# Why don't more walkers fix my average for stretched H₂⁺, and can I get the hopping probability from the wrong answers?

I am working through an exercise on variational Monte Carlo for H₂⁺ with the protons far apart. The trial density has one lobe on each proton and is symmetric under reflection in the midplane. The electron's coordinate $z$ along the axis, measured from that plane, should therefore average to zero.

Each run uses $W$ = 250000 independent walkers, all started in the lobe at $z>0$. The averages run over all walkers and all steps, including the starting configuration. The values below are made up for the exercise and rounded as data would be. The three runs are independent, and each error is one standard deviation.

| Run | Quantity | Result |
|---|---|---|
| 1 | mean of $z$ over $M_1$ = 250 steps | $m_1$ = 1.5829 ± 0.0029 Å |
| 2 | mean of $z$ over $2M_1$ = 500 steps | $m_2$ = 1.0809 ± 0.0031 Å |
| 3 | mean of $z^2$ | $v$ = 6.531 ± 0.005 Å² |

Both means of $z$ miss zero by hundreds of error bars. I have read that the bias from a bad start is $\frac1M\sum_k c_k/(1-\lambda_k)$ for a run of $M$ steps, where the $\lambda_k$ are eigenvalues of the transition kernel, but doubling the run did not halve my result.

Where does that formula come from, and how is it related to the autocorrelation time? Can I infer from these data the probability per step of hopping between the protons, and the autocorrelation time of $z$, with error bars? How many steps should I discard?

---

## Answer

Your two means measure the equilibration bias, which is the same for any number of walkers. The formula you quote is its limit for long runs. At finite length the bias contains a further factor $1-\lambda_k^M$, and that factor lets you extract the hopping probability. The bias and the autocorrelation time both follow from one eigenfunction expansion, so I start there.

### 1. Premises and the expansion

Take a Markov chain on a finite set of states, and let $K(i,j)$ be the probability of going from $i$ to $j$ in one step. Assume that the chain is irreducible and aperiodic, and that it is reversible with respect to the target distribution $\pi$:

$$\pi(i)K(i,j)=\pi(j)K(j,i).$$

Let $K$ act on functions by $(Kf)(i)=\sum_jK(i,j)f(j)$. Then $(K^tf)(i)$ is the expected value of $f$ after $t$ steps from state $i$. Define the inner product

$$\langle f,h\rangle=\sum_i\pi(i)f(i)h(i).$$

Reversibility gives $\langle f,Kh\rangle=\langle Kf,h\rangle$. By the spectral theorem, $K$ has real eigenvalues $\lambda_k$ and an orthonormal basis of real eigenfunctions $\phi_k$. The constant $\phi_0=1$ has eigenvalue 1, and the Perron–Frobenius theorem for an irreducible, aperiodic chain puts all the others strictly inside the unit interval:

$$1=\lambda_0>\lambda_1\ge\lambda_2\ge\dots>-1.$$

The ordering is by value, not by modulus. In what follows, sums over $k$ run over $k\ge1$, and $\lambda^0=1$ also for $\lambda=0$.

Expand an observable with equilibrium mean $\bar f$ and variance $\sigma^2>0$:

$$f=\bar f+\sum_kf_k\phi_k,\qquad f_k=\langle\phi_k,f\rangle,\qquad \sigma^2=\sum_kf_k^2 .$$

Its **spectral weights** are $w_k=f_k^2/\sigma^2$. They are non-negative and add up to 1. Each step multiplies the $k$th component by $\lambda_k$, so

$$K^tf=\bar f+\sum_kf_k\lambda_k^t\phi_k. \tag{1}$$

### 2. The autocorrelation time

Let $X_t$ be the state at step $t$, and suppose first that $X_0$ is drawn from $\pi$. By (1) and orthonormality, the normalised autocorrelation function is

$$\rho(t)=\frac{\langle f-\bar f,\,K^t(f-\bar f)\rangle}{\sigma^2}=\sum_kw_k\lambda_k^t .$$

I use the convention $\tau_{\rm int}=1+2\sum_{t\ge1}\rho(t)$, in which independent samples have $\tau_{\rm int}=1$. Every geometric series converges because $|\lambda_k|<1$, and $1+2\lambda/(1-\lambda)=(1+\lambda)/(1-\lambda)$. Hence

$$\boxed{\;\tau_{\rm int}=\sum_kw_k\frac{1+\lambda_k}{1-\lambda_k}\le\frac{1+\lambda_1}{1-\lambda_1}\;} \tag{2}$$

For the inequality, note that $(1+\lambda)/(1-\lambda)$ has the positive derivative $2/(1-\lambda)^2$. The sum is thus a weighted average of numbers of which the one belonging to $\lambda_1$ is the largest. Equality holds when all the weight lies on eigenfunctions with eigenvalue $\lambda_1$.

Now let $A_M$ be the mean of $f$ over $M$ consecutive steps of one walker. Its variance in equilibrium is a sum over pairs of steps, and $M-t$ pairs are a distance $t$ apart:

$$V_M=\frac{\sigma^2}{M^2}\left[M+2\sum_{t=1}^{M-1}(M-t)\rho(t)\right].$$

Inserting

$$\sum_{t=1}^{M-1}(M-t)\lambda^t=\frac{M\lambda}{1-\lambda}-\frac{\lambda(1-\lambda^M)}{(1-\lambda)^2}$$

for each eigenvalue gives

$$V_M=\frac{\sigma^2}{M}\left[\tau_{\rm int}-\frac2M\sum_kw_k\frac{\lambda_k(1-\lambda_k^M)}{(1-\lambda_k)^2}\right]. \tag{3}$$

So $MV_M\to\sigma^2\tau_{\rm int}$ as $M\to\infty$. In that limit, $M$ steps give the same variance as $M/\tau_{\rm int}$ independent samples.

### 3. The equilibration bias

Next draw $X_0$ from some other distribution $\mu$. Averaging (1) over $\mu$ gives

$$E[f(X_t)]=\bar f+\sum_kc_k\lambda_k^t,\qquad c_k=f_k\sum_i\mu(i)\phi_k(i).$$

The coefficient $c_k$ is the product of the observable's component along mode $k$ and the mean of that mode at the start. For $\mu=\pi$ the second factor is $\langle\phi_0,\phi_k\rangle=0$, and there is no bias.

Discard $B$ steps and average over $t=B,\dots,B+M-1$. The finite geometric sum gives the bias $b=E[A_M]-\bar f$:

$$\boxed{\;b_M(B)=\frac1M\sum_kc_k\lambda_k^B\,\frac{1-\lambda_k^M}{1-\lambda_k}\;} \tag{4}$$

With $B=0$ and the terms $\lambda_k^M$ dropped, this is your formula,

$$b_M(0)\simeq\frac1M\sum_k\frac{c_k}{1-\lambda_k}.$$

It requires $|\lambda_k|^M\ll1$ for the modes that contribute, since $\lambda_k^M$ is the fraction dropped from each term.

Finally, average over $W$ independent walkers, each started from $\mu$. They all have the same expectation, so their grand mean $m$ has that expectation too. If $U$ is the variance of $A_M$ for one walker with this start, then

$$E\left[(m-\bar f)^2\right]=b^2+\frac UW. \tag{5}$$

The scatter between walkers estimates the second term. The first term is a shift common to all of them, which does not appear in their scatter and does not fall with $W$. Adding walkers shrinks the error bar around $\bar f+b$.

### 4. A two-state model of your sampler

Write $z=sr$, where $s=\pm1$ labels the proton and $r>0$ is the distance from the midplane. I assume the following model:

- At each step, $s$ changes sign with probability $p$, where $0<p<\tfrac12$. The probability is the same in both directions.
- At each step, $r$ is drawn afresh, independently of everything else, from a distribution $g(r)>0$ on a finite grid. This distribution has mean $a$ and mean square $v$.
- Each walker starts with $s=+1$ and with $r$ drawn from $g$.

The unknowns are $p$, $a$ and $v$, and the values inferred below belong to this model. Time counts Monte Carlo steps, so $p$ describes the sampler.

The label $s$ is a two-state chain with transition matrix

$$T=\begin{pmatrix}1-p&p\\p&1-p\end{pmatrix},$$

and the full kernel is $T(s,s')\,g(r')$. With $\pi=g(r)/2$, the product of $\pi$ and the kernel is $\tfrac12g(r)T(s,s')g(r')$, which is symmetric in the two states. All transition probabilities are positive, so the premises of section 1 hold.

The expected value of $s$ after one step is $(1-p)s-ps$. Thus $\phi_1=s$ is an eigenfunction with eigenvalue

$$\lambda=1-2p .$$

Any function whose average over $g$ vanishes on both sides of the midplane is mapped to zero. Those functions, together with $1$ and $s$, span the whole space, so the spectrum consists of $1$, $\lambda$ and $0$.

The coordinate splits as $z=as+s(r-a)$. The first piece has eigenvalue $\lambda$ and the second has eigenvalue 0. Since $\bar z=0$ and $\sigma^2=v$, their weights are $w=a^2/v$ and $1-w$. Equation (2) becomes

$$\tau_{\rm int}=1+\frac{2w\lambda}{1-\lambda}\le\tau_{\max}=\frac{1-p}{p}. \tag{6}$$

At the start, $s$ has mean 1 and $s(r-a)$ has mean 0. Therefore $c_1=a$, the other coefficients vanish, and (4) becomes

$$b_M(B)=a\lambda^B\,\frac{1-\lambda^M}{M(1-\lambda)}. \tag{7}$$

An even function of $z$ depends on $r$ alone, so its successive values are independent and already have their equilibrium distribution. It has no bias, its autocorrelation time is 1, and it carries no information about $p$. In particular, run 3 measures $v$ without bias.

### 5. Inverting the data

Because $\bar z=0$, the means $m_1$ and $m_2$ estimate (7) with $B=0$ at the lengths $M_1$ and $2M_1$. Put $x=\lambda^{M_1}$ and use $1-x^2=(1-x)(1+x)$. The amplitude $a$ cancels from the ratio:

$$\frac{m_2}{m_1}=\frac{1+x}{2}.$$

Doubling the run thus halves the bias in the limit $x\to0$, and reduces it by less at any positive $x$. Solving for the parameters gives

$$x=\frac{2m_2}{m_1}-1,\qquad \lambda=x^{1/M_1},\qquad p=\frac{1-\lambda}{2},\qquad a=m_1\frac{M_1(1-\lambda)}{1-x}. \tag{8}$$

For positive $m_1$, there is a unique solution with $0<p<\tfrac12$ when $\tfrac12<m_2/m_1<1$. The variance of $r$ cannot be negative, so the solution must also satisfy $a^2\le v$.

Your data meet both conditions. The ratio is 0.6829, which gives $x$ = 0.3657 and $\lambda$ = 0.995985. It follows that $p$ = 0.002008 and $a$ = 2.505 Å. With run 3, the slow mode has weight $w$ = 0.961, and (6) gives $\tau_{\rm int}$ = 477.7 steps.

Run 1 is therefore shorter than one autocorrelation time. The long-run formula would predict a bias of 2.50 Å for it, too large by the factor $1/(1-x)$ = 1.58.

The bias stays near $a$ for short runs and joins the $1/M$ line of the long-run formula only beyond $\tau_{\rm int}$, and both of your runs lie in the bend between these regimes. The plot shows (7) with $B=0$ and its limit $a/[M(1-\lambda)]$ against the run length, at the inferred $p$ = 0.002008 and $a$ = 2.505 Å. The full curve passes through your two means by construction, since they fixed these parameters.

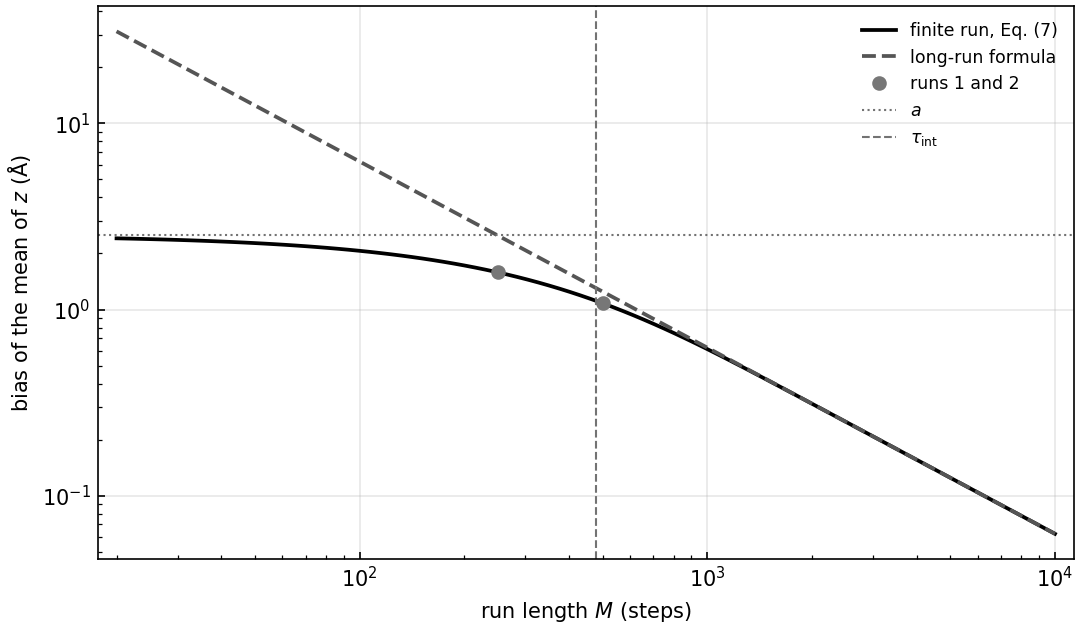

### 6. How the errors carry through

I work to first order in the relative changes of the data,

$$\epsilon_1=\frac{\delta m_1}{m_1},\qquad\epsilon_2=\frac{\delta m_2}{m_2},\qquad\epsilon_3=\frac{\delta v}{v}.$$

Differentiating the first two relations in (8) gives $\delta x=(1+x)(\epsilon_2-\epsilon_1)$ and $\delta\lambda=\lambda\,\delta x/(M_1x)$. Since $\delta p/p=-\delta\lambda/(1-\lambda)$,

$$\frac{\delta p}{p}=G(\epsilon_1-\epsilon_2),\qquad G=\frac{\lambda(1+x)}{M_1x(1-\lambda)}. \tag{9}$$

The logarithmic derivative of the last relation in (8) is $\delta a/a=\epsilon_1+\delta p/p+\delta x/(1-x)$. With $H=(1+x)/(1-x)$, this gives

$$\frac{\delta a}{a}=\epsilon_1+(G-H)(\epsilon_1-\epsilon_2),\qquad\frac{\delta w}{w}=2\frac{\delta a}{a}-\epsilon_3 .$$

For the autocorrelation time, use $\tau_{\rm int}-1=2w\lambda/(1-\lambda)$. The relative change of $\lambda/(1-\lambda)$ is $\delta\lambda/[\lambda(1-\lambda)]=-\delta p/(\lambda p)$, so

$$\frac{\delta\tau_{\rm int}}{\tau_{\rm int}-1}=\frac{\delta w}{w}-\frac1\lambda\frac{\delta p}{p}=2\epsilon_1+D(\epsilon_1-\epsilon_2)-\epsilon_3, \tag{10}$$

where $D=2(G-H)-G/\lambda$. Your data give $G$ = 3.71, $H$ = 2.15 and $D$ = −0.616.

Each relative change now has the form $\sum_iS_i\epsilon_i$. The runs are independent, so its variance is $\sum_iS_i^2\eta_i^2$, where $\eta_i$ is the relative standard error of run $i$. Two such quantities have covariance $\sum_iS_iS_i'\eta_i^2$. The three $\eta_i$ are 0.18 %, 0.29 % and 0.077 %, and they propagate as follows.

| Quantity | $S_1$ | $S_2$ | $S_3$ | Relative error |
|---|---|---|---|---|
| $p$ | 3.71 | −3.71 | 0 | 1.3 % |
| $a$ | 2.55 | −1.55 | 0 | 0.65 % |
| $w$ | 5.10 | −3.10 | −1 | 1.3 % |
| $\tau_{\rm int}-1$ | 1.38 | 0.616 | −1 | 0.32 % |

For the bound, (6) gives $\delta\tau_{\max}=-\delta p/p^2$. The inferred values are then:

- hopping probability per step: $p$ = 0.002008 ± 0.000025
- mean distance from the midplane: $a$ = 2.505 ± 0.016 Å
- weight of the slow mode: $w$ = 0.961 ± 0.012
- autocorrelation time of $z$: $\tau_{\rm int}$ = 477.7 ± 1.5 steps
- bound for any observable: $\tau_{\max}$ = 497 ± 6 steps

**The autocorrelation time is better determined than either $p$ or $w$.** The errors of $p$ and $w$ have a correlation coefficient of 0.97, and they enter (10) with opposite signs. Treating them as independent would overstate the error of $\tau_{\rm int}$ by a factor of 5.7.

**The spread within a lobe is less well determined.** Its variance is the difference $v-a^2$, whose change is $\delta v-2a\,\delta a$. The result is 0.25 ± 0.08 Å². Correspondingly, $w$ lies about three standard errors below 1, the value at which the bound in (6) would be attained.

**The run length controls the amplification of errors.** Substituting $M_1=\ln x/\ln\lambda$ in (9) gives

$$G=\frac{\lambda|\ln\lambda|}{1-\lambda}\cdot\frac{1+x}{x|\ln x|}.$$

At fixed $\lambda$, the second factor diverges at both ends of the interval $0<x<1$. As $x\to1$, both means tend to $a$ and lose their dependence on $p$. As $x\to0$, both measure the single combination $a/(1-\lambda)$, and the two parameters cannot be separated.

Setting the logarithmic derivative to zero gives $\ln x=-(1+x)$, with the root $x$ = 0.278. For your chain this minimum lies at about 318 steps and has $G$ = 3.58. Your choice of $M_1$ gives an amplification within a few percent of that minimum.

### 7. A check against the quoted error bars

The central values above were found without using the error bars, so predicting those is a separate test of the model.

The product $s_ts_u$ is $+1$ or $-1$ according to whether the number of hops between the two steps is even or odd. Its distribution does not depend on the starting side. Consequently $E[z_tz_u]$ has its equilibrium value even for your start, namely $a^2\lambda^{|t-u|}$ for $t\ne u$ and $v$ for $t=u$.

Summing over pairs of steps gives $E[A_M^2]=V_M$ for any $B$. With (3), the variance for one walker is

$$U=V_M-b^2,\qquad V_M=\frac1M\left[v\tau_{\rm int}-\frac{2a^2\lambda(1-\lambda^M)}{M(1-\lambda)^2}\right]. \tag{11}$$

The predicted standard errors $\sqrt{U/W}$ are 0.00290 Å for run 1 and 0.00309 Å for run 2. Both round to the quoted values. Your error bars thus describe the second term of (5), while the first term accounts for the distance from zero.

### 8. How many steps to discard

Take as the criterion that the bias should not exceed the standard error, $b^2\le U/W$. By (11), this is equivalent to

$$(W+1)\,b^2\le V_M .$$

**If you discard nothing,** you have to meet it by lengthening the run. Insert (7) and (11) with $B=0$, and drop the terms in $\lambda^M$ as for a long run. The criterion becomes

$$M\ge\frac{(W+1+2\lambda)\,w}{(1-\lambda)^2\,\tau_{\rm int}}.$$

At the inferred parameters this is 3.1 × 10⁷ steps per walker. The required length grows linearly with $W$, because more walkers reduce the error bar that the bias has to stay below.

**If you discard $B$ steps,** the bias is multiplied by $\lambda^B$ while $V_M$ stays the same. The criterion becomes

$$B\ge\frac{1}{2|\ln\lambda|}\ln\frac{(W+1)\,b_M(0)^2}{V_M}.$$

This grows logarithmically with $W$: a hundred times as many walkers would need about 572 further discarded steps.

For your 250000 walkers and an average over 250 steps, the inferred parameters give $B$ = 1469 steps, or 3.1 autocorrelation times. Discarding that many lowers the bias from 1.5829 Å to 0.0043 Å, which is no larger than the standard error of the resulting mean.